# Oral examination: coverage from a slope

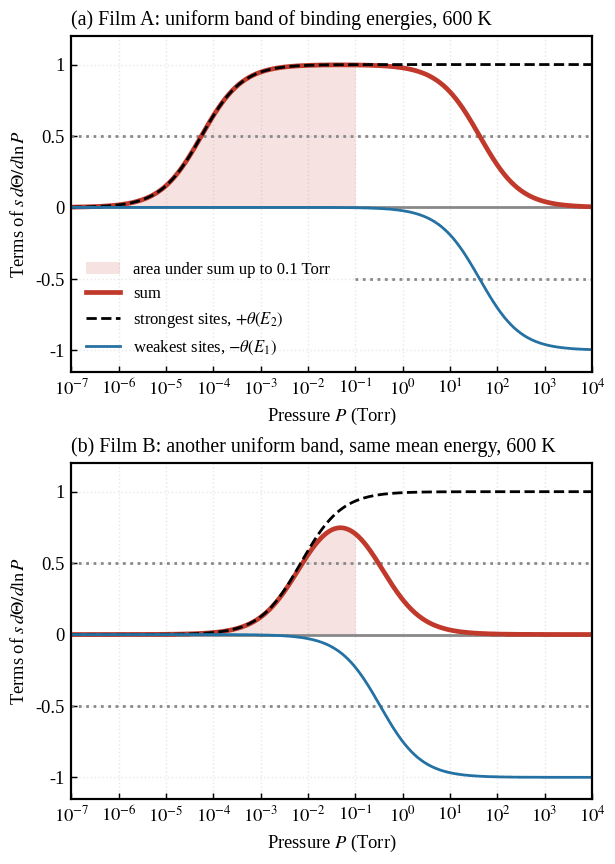

**Examiner:** These are model curves for intact ammonia on titanium nitride: independent sites, in equilibrium with the gas, with assumed binding energies spread evenly from $E_1$ to $E_2$. A site's occupancy is $\theta$, the film's mean coverage is $\Theta$, and $s=(E_2-E_1)/kT$. Which film is fuller at 0.1 Torr?

**Student:** Film A. Integrating the slope over $\ln P$ gives coverage, and the shaded area in (a) is clearly larger.

**Examiner:** Follow both red curves to the right-hand edge. What are the coverages there?

**Student:** Both curves have come back to zero after the weakest sites filled. Both films are practically full, yet the total areas differ greatly. So area alone isn't coverage. The vertical axis carries a factor $s$: the whole area is $s$, and coverage is the shaded *fraction* of it.

**Examiner:** Can you get $s$ for film B without integrating?

**Student:** A site is half full when $P\propto e^{-E/kT}$. So I find where the dashed curve crosses $+0.5$ and where the blue one crosses $-0.5$. Their separation in $\ln P$ is $s$. In (b) I read about 1.7 decades, so $s\approx1.7\times2.30\approx3.9$.

**Examiner:** Now the coverage at 0.1 Torr.

**Student:** On this logarithmic axis the red hump is symmetric, so the film is half full at its peak. From there to the edge of the shading, the pressure doubles. That adds a strip of width $\ln2\approx0.69$ and height about 0.73:

$$\Theta_B\approx0.5+\frac{0.69\times0.73}{3.9}\approx0.63.$$

**Examiner:** And film A?

**Student:** The mean energy is the same, so the centre is at the same pressure. The strip there is slightly taller, with height close to 1. But the half-level crossings are about three and a half times as far apart, so the strip is a smaller share of the total. I get $\Theta_A\approx0.55$. Film B is fuller, despite its smaller shaded area.

**Examiner:** Does the narrower band always win?

**Student:** No. At $10^{-3}$ Torr, the red curve in (a) is already near its plateau, while in (b) it has barely left zero. Film A's strongest sites bind more tightly and have filled; film B has few molecules. The order reverses at the common centre, where both are half full.

**Examiner:** Then estimate film A's coverage at $10^{-3}$ Torr.

**Student:** I replace the rounded rise by a step at the dashed curve's half-level crossing. The distance from that step to $10^{-3}$ Torr, divided by the distance between the two half-level crossings, is the coverage. Counting decades is enough, because the factor 2.30 cancels: a little over one fifth.